# Low-energy cutoff of the vacuum jitter in hydrogen-like 2s states

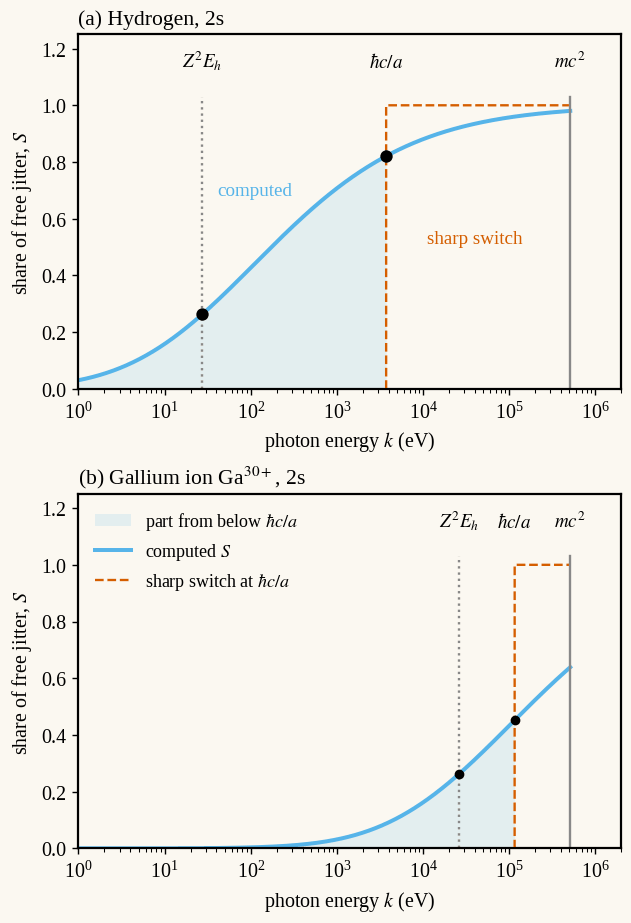

**Figure 1.** Response of a 2s electron to vacuum fluctuations of photon energy $k$, for (a) hydrogen and (b) Ga$^{30+}$. $S$ is the contribution to the level shift divided by that of a freely jittering electron. Blue: second-order perturbation theory for a nonrelativistic, spinless electron and a fixed point nucleus, with each wave taken as uniform across the atom. Orange dashed: sharp switch at $\hbar c/a$, where the reduced wavelength equals the orbit size $a$. Dotted: atomic energy scale $Z^2E_h$, with nuclear charge number $Z$ and $E_h=27.2$ eV. The curves end at the electron's rest energy $mc^2$, where the model fails.

It is often expected that an atom ignores vacuum waves longer than itself, so that the jitter behind the Lamb shift sets in at $\hbar c/a$. But a wave's variation across the atom enters the response only through the photon's momentum, as Doppler and recoil corrections to $k$. At $\hbar c/a$ both are of relative order $Z/137$, below 1% in hydrogen, so no switch occurs there and the blue curve may treat the wave as uniform. A long wave still shakes the electron against the fixed nucleus; what suppresses the motion is binding, when the field oscillates too slowly. The blue curve shows this suppression. Its scale is set by the excitation energies, which grow as $Z^2$, so the black points on the dotted lines keep their height.

The discarded waves matter. The shift is proportional to the area under $S$ plotted against $\ln k$. In hydrogen, the dotted line and the step are a factor of 137 apart, a width of $\ln 137=4.92$. A straight line between the two black points has a mean height of 0.54, giving an area of $0.54\times4.92\approx2.7$. The whole area up to $mc^2$ is 7.8, so about a third of the computed shift comes from this interval alone, all of it at wavelengths that the sharp switch leaves out.